\section*{Void-bearing lead frames: how does the outgoing limit respond?}

\textbf{Premises.} I take lots of $N$ plated lead frames. Each frame independently has a plating void with probability $p$. I inspect a random sample of $n$ frames, $1\le n<N$, and accept the lot if I find no void-bearing frame. Otherwise I inspect the remaining $N-n$ frames as well. Every void-bearing frame found is replaced by a sound one. Inspection is perfect, except in change (d). AOQ denotes the expected void-bearing fraction after this treatment, and AOQL its maximum over $p$.

\textbf{Question.} My base plan has $N=1000$ and $n=50$. In which direction, and by what factor, does the outgoing quality respond if I change one thing at a time?
\begin{itemize}
\item[(a)] The sample size $n$ is doubled.
\item[(b)] The lot size $N$ is doubled at fixed $n$.
\item[(c)] The incoming fraction $p$ is doubled, starting from 0.5\,\% or from 3\,\%.
\item[(d)] Inspection detects a void-bearing frame with an assumed probability $s=0.9$ instead of 1.
\end{itemize}

\subsection*{The result I start from}

Void-bearing frames leave only in accepted lots, and there only among the $N-n$ frames that I did not inspect. Acceptance has probability $(1-p)^n$ and is independent of the state of those frames, so
\begin{equation}
\mathrm{AOQ}(p)=\left(1-\frac nN\right)p\,(1-p)^n .
\end{equation}
Its derivative is
\begin{equation}
\frac{d\,\mathrm{AOQ}}{dp}=\left(1-\frac nN\right)(1-p)^{n-1}\bigl[1-(n+1)p\bigr],
\end{equation}
which changes from positive to negative at $p^*=1/(n+1)$. Hence
\begin{equation}
\mathrm{AOQL}=\left(1-\frac nN\right)\frac{n^n}{(n+1)^{n+1}} .
\end{equation}
Since $[n/(n+1)]^{n+1}\to 1/e$ for large $n$, the leading form is $(1-n/N)/(en)$. For the base plan I get $p^*=1.96$\,\% and $\mathrm{AOQL}=0.692$\,\%.

\subsection*{Reasoning first}

\textbf{(a) Down.} The leading form contains $1/n$, which halves. The uninspected share also shrinks, from $1-n/N$ to $1-2n/N$. I therefore predict the factor $(N-2n)/[2(N-n)]$.

\textbf{(b) Up.} The same sample leaves a larger share of the lot uninspected, while the acceptance probability at given $p$ stays the same. To first order in $n/N$ the factor is $1+n/(2N)$.

\textbf{(c) No change in AOQL; AOQ can go either way.} The limit is already a maximum over $p$. The actual AOQ rises if both values of $p$ lie below $p^*$, and falls if both lie above it, because rejection and screening then outweigh the extra voids. My first pair lies below $p^*$, my second above. With $\ln[(1-2p)/(1-p)]=-p+O(p^2)$, I predict the factor $2e^{-np}$.

\textbf{(d) Up.} Each inspected void-bearing frame now escapes with probability $1-s$. Every frame thus contributes at least $p(1-s)$. An uninspected frame in an accepted lot contributes a further $ps$, and acceptance has probability $(1-sp)^n$:
\begin{equation}
\mathrm{AOQ}_s(p)=p(1-s)+\left(1-\frac nN\right)sp\,(1-sp)^n .
\end{equation}
The slope in $s$ is
\begin{equation}
\frac{\partial\,\mathrm{AOQ}_s}{\partial s}=-p+\left(1-\frac nN\right)p\,(1-sp)^{n-1}\bigl[1-(n+1)sp\bigr].
\end{equation}
For $0<p\le1$ and $0<s\le1$ the second term is at most $(1-n/N)p$, so the slope is negative: poorer detection raises AOQ at every such $p$. At $s=1$ and $p=p^*$ the bracket vanishes and the slope is $-p^*$. I therefore predict a rise of $(1-s)/(n+1)$ at $p^*$, or a factor $1+(1-s)p^*/\mathrm{AOQL}$.

\subsection*{Then the calculation}

I now evaluate the full expressions. For (a) and (b) I take ratios of AOQL. For (c) the ratio is
\begin{equation}
\frac{\mathrm{AOQ}(2p)}{\mathrm{AOQ}(p)}=2\left(\frac{1-2p}{1-p}\right)^n ,
\end{equation}
and for (d) it is $\mathrm{AOQ}_s(p^*)/\mathrm{AOQL}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Change & Predicted factor & Calculated factor\\
\hline
(a) $n\to2n$, AOQL & 0.4737 & 0.4760\\
(b) $N\to2N$, AOQL & 1.025 & 1.026\\
(c) $p$ from 0.5\,\% to 1.0\,\%, AOQ & 1.558 & 1.555\\
(c) $p$ from 3\,\% to 6.0\,\%, AOQ & 0.4463 & 0.4158\\
(d) $s$ from 1 to 0.9, AOQ at $p^*$ & 1.283 & 1.278\\
\hline
\end{tabular}
\end{center}

All five predicted signs agree with the calculation, and each predicted factor lies within a tenth of the calculated one.

Change (d) also removes the old guarantee. At $p=1$,
\begin{equation}
\mathrm{AOQ}_s(1)=(1-s)+\left(1-\frac nN\right)s(1-s)^n\ge 1-s .
\end{equation}
In this model that is at least 10\,\%, above the base AOQL of 0.692\,\%. With imperfect detection I therefore cannot keep quoting the perfect-inspection AOQL as a bound over all incoming fractions.

The plot below shows AOQ against $p$ for the base plan with $N=1000$ and $n=50$, and for changes (a), (b) and (d), the last with $s=0.9$, each made alone. Doubling $n$ lowers the maximum and moves it to smaller $p$, whereas doubling $N$ raises the curve only slightly. With imperfect detection the curve crosses the base AOQL and stays above it up to the right edge of the plot.

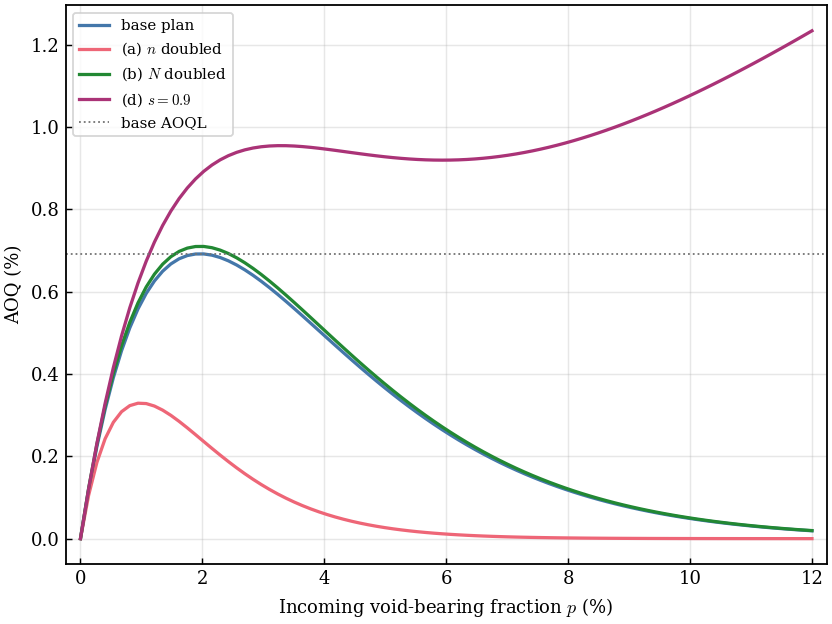

